## Why does a right-hand wave enter an overdense magnetised plasma?

I have a chlorine plasma for etching silicon, driven by microwaves at 2.45 GHz that travel along a static magnetic field. The electron density is 5 × 10¹⁷ m⁻³, which is above the critical density for this frequency. The field at the window is 0.1 T. I have read that the right-hand circular wave then has no density cutoff, while the left-hand wave still has one. Where does the difference come from, and how much of a linearly polarised wave gets in?

---

### Answer

The right-hand wave turns in the same sense as the electrons gyrate. When the gyration is faster than the wave, the electron current of this wave changes sign. It then raises the refractive index instead of lowering it, at every density. The derivation follows.

**Premises and conventions**

- The electrons are cold and collisionless, with density $n$, charge $-e$, mass $m$ and no drift. The heavy particles, including any negative ions, are held fixed, so $n$ is the electron density alone.
- The static field is $\mathbf B_0=B_0\hat{\mathbf z}$ with $B_0>0$. The wave is weak, so terms of second order in its amplitude are dropped.
- Wave fields are real parts of amplitudes times $e^{i(kz-\omega t)}$, with $\omega>0$.
- I write $\omega_c=eB_0/m$, $\omega_p^2=ne^2/(\varepsilon_0 m)$ and $N=kc/\omega$ for the refractive index. I take $\omega\neq\omega_c$ and $\omega\ne\omega_p$.
- "Right-hand" means that the electric field at a fixed point turns about $\mathbf B_0$ like the fingers of a right hand whose thumb points along $\mathbf B_0$.

**1. Electron motion**

The linear equation of motion is

$$-i\omega m\mathbf v=-e(\mathbf E+\mathbf v\times\mathbf B_0).$$

Its transverse components are

$$-i\omega v_x+\omega_c v_y=-\frac{e}{m}E_x,\qquad -i\omega v_y-\omega_c v_x=-\frac{e}{m}E_y .$$

Without a wave, $\dot v_x=-\omega_c v_y$ and $\dot v_y=\omega_c v_x$. These are solved by $(v_x,v_y)\propto(\cos\omega_ct,\sin\omega_ct)$, so the electrons gyrate in the right-hand sense.

A right-hand field has $E_y=iE_x$, because the real part of $(1,i)e^{-i\omega t}$ is $(\cos\omega t,\sin\omega t)$. Try $v_y=iv_x$. Both equations then reduce to $-i(\omega-\omega_c)v_x=-(e/m)E_x$, so

$$\mathbf v_R=\frac{-ie}{m(\omega-\omega_c)}\mathbf E_R .$$

For the left-hand field, $E_y=-iE_x$, the same substitution with $v_y=-iv_x$ gives

$$\mathbf v_L=\frac{-ie}{m(\omega+\omega_c)}\mathbf E_L .$$

**2. Refractive indices**

Faraday's and Ampère's laws read

$$\mathbf k\times\mathbf E=\omega\mathbf B,\qquad i\mathbf k\times\mathbf B=\mu_0\mathbf J-\frac{i\omega}{c^2}\mathbf E .$$

The longitudinal motion is decoupled, since $\mathbf v\times\mathbf B_0$ has no $z$ component and does not contain $v_z$. The $z$ component of Ampère's law becomes $(1-\omega_p^2/\omega^2)E_z=0$, hence $E_z=0$. For the transverse field, eliminating $\mathbf B$ gives

$$k^2\mathbf E=\frac{\omega^2}{c^2}\mathbf E+i\omega\mu_0\mathbf J .$$

The current is $\mathbf J=-en\mathbf v$. For the right-hand wave this is

$$\mathbf J_R=\frac{ine^2}{m(\omega-\omega_c)}\mathbf E_R .$$

Insert it, divide by $\omega^2/c^2$, and use $\mu_0=1/(\varepsilon_0c^2)$. The left-hand wave follows with $\omega+\omega_c$ in place of $\omega-\omega_c$:

$$\boxed{N_R^2=1-\frac{\omega_p^2}{\omega(\omega-\omega_c)},\qquad N_L^2=1-\frac{\omega_p^2}{\omega(\omega+\omega_c)}}$$

**3. Cutoffs in density**

A cutoff is a density at which $N^2=0$. Define the critical density

$$n_{\rm crit}=\frac{\varepsilon_0m\omega^2}{e^2},\qquad\text{so that}\qquad \frac{\omega_p^2}{\omega^2}=\frac{n}{n_{\rm crit}} .$$

The left-hand index is then

$$N_L^2=1-\frac{n/n_{\rm crit}}{1+\omega_c/\omega}.$$

It vanishes at

$$n_L=n_{\rm crit}\left(1+\frac{\omega_c}{\omega}\right)$$

and is negative above that density. The magnetic field raises this cutoff but does not remove it.

For the right-hand wave with $\omega_c>\omega$, the denominator $\omega-\omega_c$ is negative, and

$$N_R^2=1+\frac{n/n_{\rm crit}}{\omega_c/\omega-1}>1\qquad\text{for every } n>0 .$$

So there is no density cutoff. With $\omega_c<\omega$ there is one, at $n_R=n_{\rm crit}(1-\omega_c/\omega)$, which lies below $n_{\rm crit}$.

**4. Why the launch side matters**

Let $n$ and $B_0$ now vary continuously along $z$, and neglect the transverse components of the static field. The electron response in step 1 is local, so Maxwell's equations give

$$\frac{d^2E_R}{dz^2}+\frac{\omega^2}{c^2}N_R^2(z)\,E_R=0,$$

with the local $n$ and $B_0$ in $N_R^2$.

- **From the high-field side,** $\omega_c>\omega$ holds all the way to the resonance $\omega_c=\omega$. There $N_R^2\geq1$, and the wave meets no evanescent layer on its way.
- **From the low-field side,** $N_R^2>0$ requires $n<n_{\rm crit}(1-\omega_c/\omega)$. The right side tends to zero at the resonance. If the plasma density there is nonzero, the condition fails before the wave arrives, and an evanescent layer lies in front of the resonance.

If the density at the resonance is nonzero, the right-hand wave therefore reaches overdense plasma without such a layer only from a window at a field above $B_{\rm res}=m\omega/e$.

**5. How much gets in**

Take a model with a sharp edge: vacuum at $z<0$, uniform plasma at $z>0$, and the same $\mathbf B_0$ on both sides. Faraday's law gives $\mathbf B=(N/c)\,\hat{\mathbf z}\times\mathbf E$ for a forward wave, and the opposite sign for the reflected wave in vacuum. Let $r$ and $t$ be the reflected and transmitted electric amplitudes per incident amplitude. Continuity of the tangential $\mathbf E$ and $\mathbf B$ requires

$$1+r=t,\qquad 1-r=Nt\quad\Rightarrow\quad r=\frac{1-N}{1+N},\quad t=\frac{2}{1+N}.$$

The mean energy flux of a forward wave is

$$S_z=\frac{\operatorname{Re}(N)\,|\mathbf E|^2}{2\mu_0c}.$$

Take $\omega_c>\omega$ from here on. For the right-hand wave $N_R$ is then real, and the positive root carries energy away from the edge. The transmitted fraction of its flux is

$$T_R=N_R\,t^2=\frac{4N_R}{(1+N_R)^2}.$$

For the left-hand wave above its cutoff, $N_L=i\kappa$ with $\kappa=\sqrt{-N_L^2}>0$, the root that decays into the plasma. Then $|r|=1$: this wave is totally reflected, and its field falls by a factor $e$ over $\delta_L=c/(\omega\kappa)$.

A linearly polarised wave is an equal sum of both,

$$(1,0)=\tfrac12(1,i)+\tfrac12(1,-i).$$

The two parts are orthogonal and have equal $|\mathbf E|^2$, so each carries half of the incident flux. Above the left-hand cutoff, the total transmitted fraction is thus $T_R/2$.

**6. Your etcher**

I apply the sharp-edged model to your 2.45 GHz, 5 × 10¹⁷ m⁻³ and 0.1 T, with this field taken as uniform.

| Quantity | Value |
|---|---|
| Critical density $n_{\rm crit}$ | 7.45 × 10¹⁶ m⁻³ |
| Resonance field $B_{\rm res}$ | 0.0875 T |
| Ratio $\omega_c/\omega$ | 1.14 |
| Left-hand cutoff density $n_L$ | 1.60 × 10¹⁷ m⁻³ |
| Right-hand index $N_R$ | 6.94 |
| Right-hand wavelength $2\pi c/(\omega N_R)$ | 1.76 cm |
| Left-hand decay length $\delta_L$ | 1.33 cm |
| Transmitted fraction of the right-hand wave $T_R$ | 0.441 |

The field exceeds $B_{\rm res}$, so the right-hand wave propagates. The density exceeds $n_L$, so the left-hand wave is reflected. Of the whole linearly polarised wave, a fraction $T_R/2=$ 0.220 enters the model plasma, all of it in the right-hand wave.

The electron density $n$ is varied in the plot of the transmitted fractions for the sharp-edged model, with the frequency held at 2.45 GHz and the field at 0.1 T. The left-hand fraction falls to zero at $n_L$, while the right-hand fraction decreases gradually and stays above zero throughout the plotted range. Beyond $n_L$, the curve for the linearly polarised wave is therefore half the right-hand one.

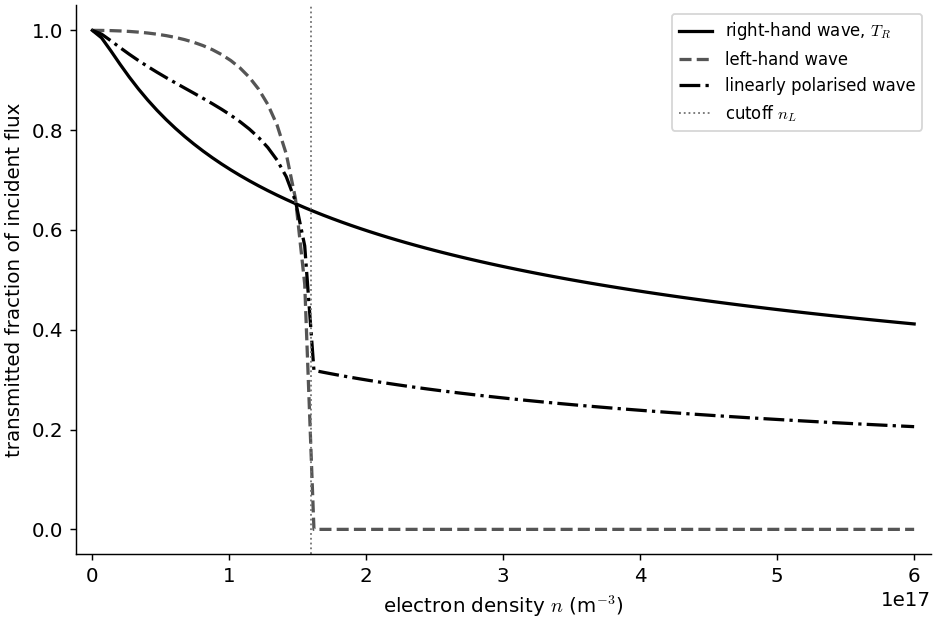

